**Question.** I expand the Dirac equation for Pb⁸¹⁺ with a uniformly charged spherical nucleus in a basis. The Dirac energy has no lower bound, so minimising it over all four components fails. Is there a variational principle that picks out the levels in the gap, including singular potentials up to $Z\alpha<1$, and what does it prove about the lowest level of this ion?

**Answer.** Yes: minimise over the large component after maximising over the small one. Five problems build this up.

**Conventions.** Set $\hbar=m=c=1$ and measure $E$ from the rest energy, so the gap is $-2<E<0$. Let $\nu=Z\alpha$ with $0<\nu<1$, and $\gamma=\sqrt{1-\nu^2}$. The potential energy is a real function with $-\nu/r\le V\le0$. With $p=-i\nabla$,

$$H_V=\begin{pmatrix}V&\sigma\cdot p\\ \sigma\cdot p&V-2\end{pmatrix}.$$

For bounded $V$ this is self-adjoint on $H^1$. For unbounded $V$ it denotes the distinguished self-adjoint extension. By the Wüst–Nenciu–Klaus theorem for $\nu<1$, that extension is the norm-resolvent limit of $H_{V_n}$ with $V_n=\max(V,-n)$.

Let $\mathcal D=C_c^\infty(\mathbb R^3\setminus\{0\};\mathbb C^2)$. The energy quotient of a large component $\varphi$ and a small component $\chi$ is

$$\mathcal R(\varphi,\chi)=\frac{\int V|\varphi|^2+2\,\mathrm{Re}\int(\sigma\cdot p\,\varphi)^\dagger\chi+\int(V-2)|\chi|^2}{\int|\varphi|^2+\int|\chi|^2},$$

and the minimax values are

$$\ell_k(V)=\inf_{F\subset\mathcal D,\ \dim F=k}\ \ \sup_{\varphi\in F,\ \chi\in\mathcal D,\ (\varphi,\chi)\ne0}\mathcal R(\varphi,\chi).$$

## Problem 1: carry out the supremum

For $E>-2$ define

$$q_E(\varphi)=\int\frac{|\sigma\cdot p\,\varphi|^2}{E+2-V}+\int(V-E)|\varphi|^2 .$$

Show that the supremum of $\mathcal R$ over $\varphi\in F$, $\chi\in\mathcal D$ is at most $E$ if and only if $q_E\le0$ on $F$.

**Solution.** Put $\chi_E=(E+2-V)^{-1}\sigma\cdot p\,\varphi$. The numerator of $\mathcal R$ minus $E$ times its denominator is, after completing the square,

$$q_E(\varphi)-\int(E+2-V)\,|\chi-\chi_E|^2 .$$

The weight $E+2-V$ is positive, so this is at most $q_E(\varphi)$. The function $\chi_E$ is bounded and supported in a compact set that avoids the origin. Functions in $\mathcal D$ therefore approximate it in $L^2$ with supports in a common compact set on which $V$ is bounded. Hence the supremum of the expression over $\chi$ equals $q_E(\varphi)$. For $\varphi=0$ the quotient is at most $-2<E$. This proves the claim.

For $E'>E$, differentiation under the integral gives

$$q_{E'}(\varphi)\le q_E(\varphi)-(E'-E)\int|\varphi|^2. \tag{1}$$

## Problem 2: a floor under the minimax

Show for every $f\in\mathcal D$ that

$$\int\frac{|\sigma\cdot\nabla f|^2}{1+\gamma+\nu/r}+(1-\gamma)\int|f|^2\ \ge\ \nu\int\frac{|f|^2}{r}, \tag{2}$$

and deduce $\ell_k(V)\ge\gamma-1$.

**Solution.** Let $L=r\times p$, $\sigma_r=\sigma\cdot r/|r|$ and $K=1+\sigma\cdot L$. On orbital momentum $l$ the eigenvalues of $\sigma\cdot L$ are $l$ and, for $l\ge1$, $-l-1$. So $K$ has nonzero integer eigenvalues and $|K|\ge1$. Let $S=K/|K|$ be its sign, which commutes with $\partial_r$ and with functions of $r$.

Put $w=1+\gamma+\nu/r$ and $b=\nu/(1+\gamma)$. The product rule for Pauli matrices gives $\sigma_r\,\sigma\cdot\nabla=\partial_r-\sigma\cdot L/r$. An integration by parts in $r$, with volume element $r^2dr$, then yields

$$\mathrm{Re}\int(\sigma\cdot\nabla f)^\dagger\sigma_rSf=-\int\frac{f^\dagger Sf}{r}-\int\frac{f^\dagger(\sigma\cdot L)Sf}{r}=-\int\frac{f^\dagger|K|f}{r}.$$

Expanding a square therefore gives

$$0\le\int\frac{|\sigma\cdot\nabla f+b\,w\,\sigma_rSf|^2}{w}=\int\frac{|\sigma\cdot\nabla f|^2}{w}+b^2\int w|f|^2-2b\int\frac{f^\dagger|K|f}{r}.$$

From $\nu^2=(1-\gamma)(1+\gamma)$ follow $b^2w=1-\gamma+b^2\nu/r$ and $2b-b^2\nu=\nu$. Inserting these and $|K|\ge1$ proves (2).

The integrand of $q_E$ increases with $V$, so $V\ge-\nu/r$ and (2) give $q_{\gamma-1}\ge0$. By (1), $q_E(\varphi)>0$ for $-2<E<\gamma-1$ and $\varphi\ne0$. Problem 1 then excludes $\ell_k(V)<\gamma-1$.

## Problem 3: the minimax value is a root

For $-2<E<0$ let

$$\mu_k(E)=\inf_{F\subset\mathcal D,\ \dim F=k}\ \max_{0\ne\varphi\in F}\frac{q_E(\varphi)}{\int|\varphi|^2}.$$

This is the $k$-th min-max level of $V+\sigma\cdot p\,(E+2-V)^{-1}\sigma\cdot p-E$. Show that $\mu_k$ is continuous and strictly decreasing, and that $\ell_k$ is its root whenever $\ell_k<0$.

**Solution.** By (1), $\mu_k(E')\le\mu_k(E)-(E'-E)$ for $E'>E$, so $\mu_k$ decreases strictly.

For continuity, write $T_E(\varphi)=\int|\sigma\cdot p\,\varphi|^2/(E+2-V)$. Choose $\nu'$ with $\nu<\nu'<1$, let $\gamma'=\sqrt{1-\nu'^2}$ and $\tau=2/(1+\gamma')$. Applying (2) with $\nu'$ to $f(x)=\varphi(x/\tau)$ and rescaling lengths gives

$$\nu'\int\frac{|\varphi|^2}{r}\le\int\frac{|\sigma\cdot\nabla\varphi|^2}{2+\nu'/r}+C\int|\varphi|^2\le T_E(\varphi)+C\int|\varphi|^2,\qquad C=\tau(1-\gamma').$$

The last step uses $E+2-V\le2+\nu'/r$. Since $-V\le\nu/r$, it follows that

$$q_E(\varphi)\ge\Big(1-\frac{\nu}{\nu'}\Big)T_E(\varphi)-C\int|\varphi|^2 . \tag{3}$$

For $E<E'<0$ put $\theta=(E'+2)/(E+2)$. Because $-V\ge0$, one has $T_E\le\theta\,T_{E'}$, hence

$$q_E-q_{E'}\le(\theta-1)\,T_{E'}+(E'-E)\int|\varphi|^2 .$$

By (3), $T_{E'}$ is bounded by a constant times $q_{E'}+C\int|\varphi|^2$. As $E'-E\to0$ at a point of the gap, $\theta\to1$, and taking the min-max shows that $\mu_k$ is continuous.

Now compare with $\ell_k$.

- If $\ell_k<E'<E<0$, Problem 1 supplies an $F$ with $q_{E'}\le0$ on $F$, and (1) gives $\mu_k(E)\le-(E-E')<0$.
- If $-2<E<E'<\ell_k$ and $E'<0$, every $F$ contains a $\varphi$ with $q_{E'}(\varphi)>0$, and (1) gives $\mu_k(E)\ge E'-E>0$.

So for $\ell_k<0$ the function $\mu_k$ changes sign at $\ell_k$, and continuity gives $\mu_k(\ell_k)=0$. For $\ell_k\ge0$ it has no root in the gap.

## Problem 4: the root is the $k$-th gap eigenvalue

Show that $\ell_k(V)<0$ if and only if $H_V$ has at least $k$ eigenvalues in the gap, counted with multiplicity, and that $\ell_k(V)$ is then the $k$-th from below.

**Solution for bounded $V$.** The form $q_E$ is closed and bounded below on $H^1$, where $\mathcal D$ is dense. Let $A_E$ be its operator. The form $T_E-E\int|\varphi|^2$ is at least $-E\int|\varphi|^2$. Since $V$ is bounded and vanishes at infinity, it is a form-compact perturbation. By Weyl's theorem the essential spectrum of $A_E$ lies in $[-E,\infty)$, above zero. Thus the number of indices $j$ with $\mu_j(E)=0$ equals $\dim\ker A_E$.

If $A_E\varphi=0$, then $\chi_E\in L^2$ satisfies $\sigma\cdot p\,\chi_E=(E-V)\varphi\in L^2$. So $\chi_E\in H^1$ and $(\varphi,\chi_E)$ solves $H_V\psi=E\psi$. Conversely, the second row of $H_V\psi=E\psi$ forces $\chi=\chi_E$, and the first row becomes $A_E\varphi=0$. Both kernels have the same dimension. Since $\mu_1\le\mu_2\le\dots$, the roots are ordered as $\ell_1\le\ell_2\le\dots$ and list the gap eigenvalues with multiplicity.

**Solution for unbounded $V$.** From $V\le V_n$ follows $\ell_k(V)\le\ell_k(V_n)$. Conversely, fix $F\subset\mathcal D$. The functions in $F$ live on one compact set without the origin, where $V=V_n$ for large $n$. By Problem 1 the supremum belonging to $F$ is then the same for $V$ and $V_n$. Taking the infimum over $F$ gives $\ell_k(V_n)\to\ell_k(V)$.

No $H_{V_n}$ has spectrum in $(-2,\gamma-1)$, by Problem 2 and the bounded case. Norm-resolvent convergence transfers this to $H_V$ and preserves the number of eigenvalues between a point of $(-2,\gamma-1)$ and any $E<0$ outside the spectrum of $H_V$. So the $k$-th gap eigenvalues converge to that of $H_V$, which equals $\ell_k(V)$.

**Consequence.** For $V=-\nu/r$, Sommerfeld's formula gives the lowest level $\gamma-1$. The principle with $k=1$ then says $q_{\gamma-1}(f)\ge0$ for every $f\in\mathcal D$, which is inequality (2) again. The radial function $r^{\gamma-1}e^{-\nu r}$ times a constant spinor makes the square in Problem 2 vanish and gives equality.

## Problem 5: Pb⁸¹⁺ with a uniform sphere nucleus

Take one electron in the field of a fixed nucleus with $Z=$ 82, whose charge fills a sphere of radius $R$ uniformly. Let $R=$ 0.018 in units of $\hbar/mc$ be an assumed radius, which is 6.95 × 10⁻⁶ nm. Enclose the lowest gap level between two proven bounds.

**Solution.** The potential energy is

$$V(r)=-\frac{\nu}{2R}\Big(3-\frac{r^2}{R^2}\Big)\ \ (r\le R),\qquad V(r)=-\frac{\nu}{r}\ \ (r\ge R).$$

With $x=r/R\le1$, the condition $V\ge-\nu/r$ reads $2-3x+x^3\ge0$. It holds because the left side is $(x-1)^2(x+2)$. Here $\nu=$ 0.59838 and $\gamma=$ 0.80121, so the principle applies.

*Lower bound.* Problem 2 gives $E_1\ge\gamma-1$, the level of the point nucleus.

*Upper bound.* Choose $\varphi=f(r)\,u$ with a constant unit spinor $u$ and

$$f=r^{\gamma-1}e^{-\nu r}\ \ (r\ge R),\qquad f=R^{\gamma-1}e^{-\nu R}\Big[1+a\Big(1-\frac{r^2}{R^2}\Big)\Big]\ \ (r\le R).$$

The choice $a=(1-\gamma+\nu R)/2$ makes $f$ and $f'$ continuous at $R$. This $\varphi$ lies in $H^1$, and for bounded $V$ the form $q_E$ is continuous there, so the bound extends from $\mathcal D$ to it by density. Since $|\sigma\cdot p\,\varphi|^2=f'^2$, the supremum over all small components is the root $\Lambda$ of

$$\int_0^\infty\Big[\frac{f'^2}{\Lambda+2-V}+(V-\Lambda)f^2\Big]r^2\,dr=0 .$$

The two orthogonal choices of $u$ span a space with $k=2$ on which $q_\Lambda$ vanishes. Hence

$$\gamma-1\le E_1\le E_2\le\Lambda .$$

Multiplication by $mc^2$ gives the values for this model nucleus:

| Quantity | Energy in eV |
|---|---|
| lower bound $\gamma-1$ | -101581.3 |
| upper bound $\Lambda$ | -101513.6 |
| width $\Lambda-(\gamma-1)$ | 67.7 |

The finite nucleus thus raises the lowest level above the point-nucleus value by at most the width in the last row.

*Why the supremum is needed.* With the same $\varphi$ and $\chi=0$, the quotient $\mathcal R$ is the mean of $V$, which is -228263.8 eV. This lies below the proven lower bound, so it is no upper bound to $E_1$. The maximum over $\chi$ is reached at $\chi_\Lambda=(\Lambda+2-V)^{-1}\sigma\cdot p\,\varphi$. A basis for the small component that contains this function returns $\Lambda$ for the chosen $\varphi$, and with it the guaranteed upper bound.

The quotient peaks at $t=1$ when the small component is varied as $t\chi_\Lambda$, with the large component $\varphi$ of the upper bound, $Z=$ 82 and $R=$ 0.018 $\hbar/mc$ held fixed. The peak value is $\Lambda$, which on this scale cannot be told apart from the lower bound $\gamma-1$. Too little or too much small component puts the quotient far below that bound, and at $t=0$ it is the mean of $V$.

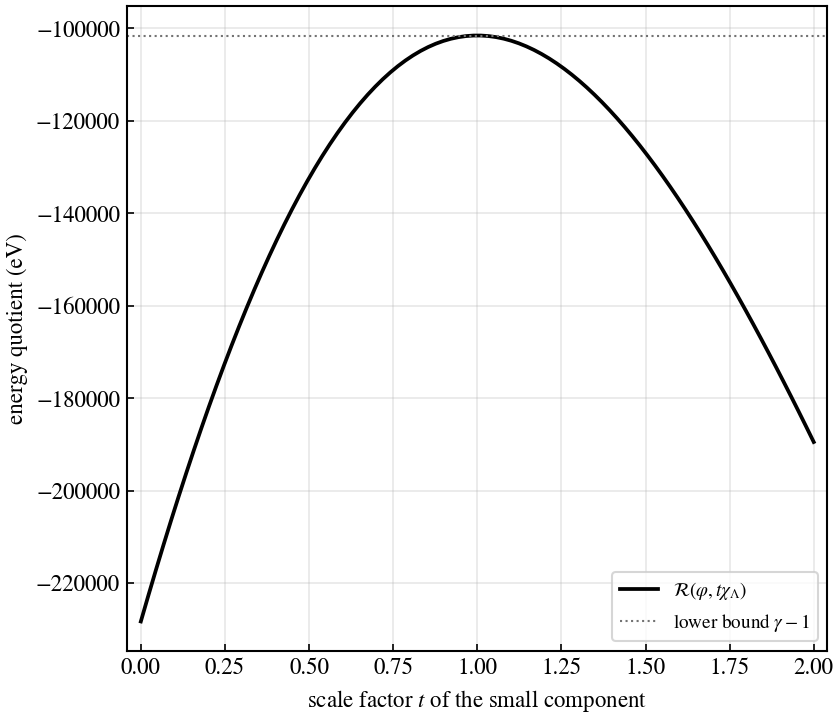

